# Turn-off tail of an NPT IGBT: limits and scaling

## Premises and the two rate laws

I treat a non-punch-through silicon device with a transparent p-type collector. The coordinate $x$ runs from the collector junction ($x=0$) to the depletion edge ($x=W$), current is positive along $x$, and $q>0$. The voltage is clamped, so $W$ is constant. The channel is off, so no electrons enter at $x=W$. The base is quasi-neutral and in high-level injection, with $p=n$ and $p(W)=0$.

Zero electron current at $W$ requires the field to balance electron diffusion. By the Einstein relation the same field doubles the hole diffusion current:

$$I=-2qAD_p\,p'(W).$$

For a linear profile $p=P_0(1-x/W)$ the stored charge is $Q=qAWP_0/2$, hence

$$I=\frac{4D_pQ}{W^2}=\frac{Q}{\tau_t},\qquad \tau_t=\frac{W^2}{4D_p}.$$

Electrons disappear by recombination, with high-level lifetime $\tau$, and by injection into the collector, with current $I_{sne}P_0^2/n_i^2$. Therefore

$$\frac{dQ}{dt}=-\frac{Q}{\tau}-\frac{4I_{sne}Q^2}{(qAWn_i)^2}.$$

Inserting $Q=\tau_tI$ cancels $W$:

$$\frac{dI}{dt}=-\frac{I}{\tau}\left(1+\frac{I}{I_k}\right),\qquad I_k=\frac{q^2A^2D_pn_i^2}{I_{sne}\tau}.$$

The variable $1/I$ obeys a linear equation, and with $I(0)=I_0$ I get

$$\boxed{I(t)=\frac{I_0}{(1+I_0/I_k)\,e^{t/\tau}-I_0/I_k}}$$

## Dimensional analysis

The product $K=I_k\tau=q^2A^2D_pn_i^2/I_{sne}$ is a charge and does not contain $\tau$. The five quantities $I,t,I_0,\tau,K$ involve two independent dimensions, charge and time, so three groups remain:

$$\frac{I}{I_0},\qquad s=\frac{t}{\tau},\qquad u_0=\frac{I_0\tau}{K}=\frac{I_0}{I_k}.$$

With $y=I/I_k$ the solution becomes

$$\frac{y}{1+y}=\frac{u_0}{1+u_0}\,e^{-s}.$$

A change of $u_0$ is thus a shift along the time axis: all tails are pieces of one curve $y(s)$.

## Regimes and leading corrections

**Small starting current, $u_0\ll1$.** Expanding the denominator gives

$$\frac{I}{I_0}=e^{-s}\left[1-u_0(1-e^{-s})+O(u_0^2)\right].$$

The tail is exponential, and collector injection lowers it.

**Long lifetime at fixed $t$, $I_0$ and $K$.** I define $t_0=K/I_0$, which is independent of $\tau$. The denominator expands to

$$1+\frac{t}{t_0}+\frac{t}{\tau}\left(1+\frac{t}{2t_0}\right)+O(\tau^{-2}),$$

so the limit is the hyperbola $I=I_0/(1+t/t_0)$. To first order, recombination lowers it by the fraction

$$\frac{t}{\tau}\,\frac{1+t/2t_0}{1+t/t_0},$$

which lies between $t/2\tau$ and $t/\tau$. The hyperbola therefore needs $t\ll\tau$.

**Large starting current at fixed $s>0$.** Here

$$\frac{I}{I_k}=\frac{1}{e^s-1}-\frac{e^s}{u_0(e^s-1)^2}+O(u_0^{-2}).$$

The leading term has forgotten $I_0$. The expansion requires $u_0(1-e^{-s})\gg1$.

**Late times, $s\gg1$.** For any $u_0$,

$$I=\frac{I_0}{1+u_0}\,e^{-s}\left[1+\frac{u_0}{1+u_0}e^{-s}+\dots\right].$$

The exponential returns, with an amplitude that saturates at $I_k$ as $I_0$ grows.

**Tail charge.** Integrating the closed form over all $t>0$ gives

$$Q_{tail}=K\ln(1+u_0).$$

It tends to $I_0\tau(1-u_0/2)$ for small $u_0$ and to $K(\ln u_0+1/u_0)$ for large $u_0$. At fixed $I_0$ and $K$, a longer lifetime first raises the charge linearly, then logarithmically.

## Where the crossovers lie

The two loss rates are equal at $I=I_k$. If $u_0>1$, the tail passes this current at

$$t_\times=\tau\ln\frac{2u_0}{1+u_0}<\tau\ln2.$$

To see how the collector enters, I take a uniformly doped layer of acceptor density $N_A$ and thickness $w$, with low-level injection, a steady linear electron profile, zero excess electrons at the contact and the same $n_i$ as the base. Equal $pn$ products across the junction put $P_0^2/N_A$ electrons per volume at its edge. With electron diffusivity $D_e$ and dose $G=N_Aw$,

$$I_{sne}=\frac{qAD_en_i^2}{G},\qquad I_k=\frac{qAD_pG}{D_e\tau}.$$

The intrinsic density drops out of $I_k$. Each parameter, varied alone at fixed $I_0$, crosses $u_0=1$ as follows.

| Parameter | Exponential throughout | Early hyperbola | Crossover value |
|---|---|---|---|
| $\tau$ | small | large | $\tau/u_0=t_0$ |
| $A$ | large | small | $Au_0$ |
| $G$ | large | small | $Gu_0$ |
| $D_p$ | large | small | $D_pu_0$ |
| $D_e$ | small | large | $D_e/u_0$ |

## What the base width does

$W$ is absent from $I(t)$ at given $I_0$, but it controls the linear profile. Let $k$ be the collector loss rate, so that the injected electron current is $kQ$. Its fraction of the total is

$$f=k\tau_t=\frac{I\tau_t}{K}.$$

The ambipolar equation $Dp''=p/\tau+\partial p/\partial t$, with $D=2D_nD_p/(D_n+D_p)$, has the decaying linear profile as a solution when $k=0$. For small $kW^2/D$ and $W^2/(D\tau)$, I insert the leading decay $\partial p/\partial t=-(k+1/\tau)p$ and find

$$Dp''=-kP_0\left(1-\frac{x}{W}\right).$$

Integrating twice with $p(0)=P_0$ and $p(W)=0$ yields, to first order,

$$I=\frac{4D_pQ}{W^2}(1+\varepsilon),\qquad P_0^2=\left(\frac{2Q}{qAW}\right)^2(1-2\varepsilon),$$

$$\varepsilon=\frac{kW^2}{12D}=\frac{f(D_n+D_p)}{6D_n}.$$

The requirement $f\ll1$ reads $I_0\ll4D_pK/W^2$, a ceiling without $\tau$. A pronounced hyperbola within the linear-profile model therefore needs $1\ll u_0\ll\tau/\tau_t$.

## Numbers for a model device

The lifetime is 50 µs. I set the clamp to 600 V and start the clock at 2 A. The remaining device parameters are assumed:

- area 1 cm², n-layer thickness 200 µm, donor density 6 × 10¹³ cm⁻³;
- base diffusivities $D_p=$ 12 cm²/s and $D_n=$ 36 cm²/s;
- collector layer with $N_A=$ 2 × 10¹⁸ cm⁻³, $w=$ 0.5 µm and $D_e=$ 6 cm²/s;
- $n_i=$ 10¹⁰ cm⁻³.

For the depletion width I use the compiled static dielectric constant of Si, 11.7 (Ioffe Institute), a one-sided abrupt junction carrying the full clamp voltage, and donor space charge alone:

$$W_d=\sqrt{\frac{2\epsilon_r\epsilon_0V}{qN_D}}.$$

This gives 114 µm and leaves $W=$ 86.3 µm.

| Quantity | Value |
|---|---|
| $I_{sne}$ | 9.61 × 10⁻¹³ A |
| $K$ | 3.20 × 10⁻⁵ C |
| $I_k$ | 0.641 A |
| $u_0$ | 3.12 |
| $t_0$ | 16.0 µs |
| $t_\times$ | 20.8 µs |
| $\tau_t$ | 1.55 µs |
| $f$ at $t=0$ | 0.0968 |
| $\varepsilon$ at $t=0$ | 0.0215 |

The model starts on the injection-dominated side, since $u_0>1$. Its crossover dose at this $I_0$ is $Gu_0=$ 3.12 × 10¹⁴ cm⁻².

I compare the closed form with its two limiting curves:

| $t/\tau$ | closed form (A) | hyperbola (A) | late exponential (A) |
|---|---|---|---|
| 1/10 | 1.40 | 1.52 | 0.439 |
| 1/2 | 0.544 | 0.781 | 0.294 |
| 1 | 0.248 | 0.485 | 0.179 |
| 2 | 0.0732 | 0.276 | 0.0657 |

The high-level premise sets an end time. Initially $P_0=$ 4.49 × 10¹⁵ cm⁻³, more than ten times $N_D$. The density $P_0$ has fallen to $N_D$ when the current is

$$I_h=\frac{2qAD_pN_D}{W},$$

or 0.0267 A. Inverting the closed form,

$$t_h=\tau\ln\frac{I_0(I_h+I_k)}{I_h(I_0+I_k)},$$

which is 147 µs. I use the tabulated currents before this time.

The tail current $I$ of the model device is plotted on a logarithmic scale against time, with $\tau=$ 50 µs and $I_0=$ 2 A held fixed, together with its two limiting curves. The closed form starts along the hyperbola, falls below it as recombination takes over, and approaches the late exponential from above. It crosses the marked current $I_k$ at $t_\times=$ 20.8 µs, where the two loss rates are equal.

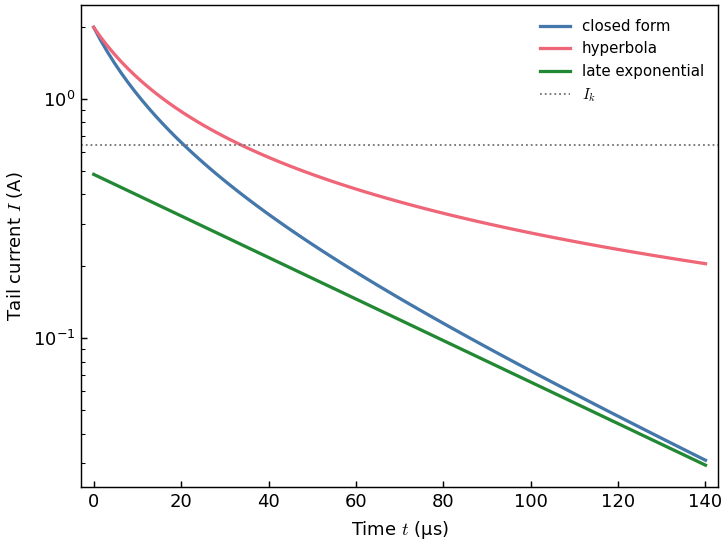

Extending the closed form to infinite time, the tail charge is 4.54 × 10⁻⁵ C. At the clamp voltage the corresponding energy is

$$E_{tail}=VK\ln(1+u_0),$$

which is 0.0272 J for this model.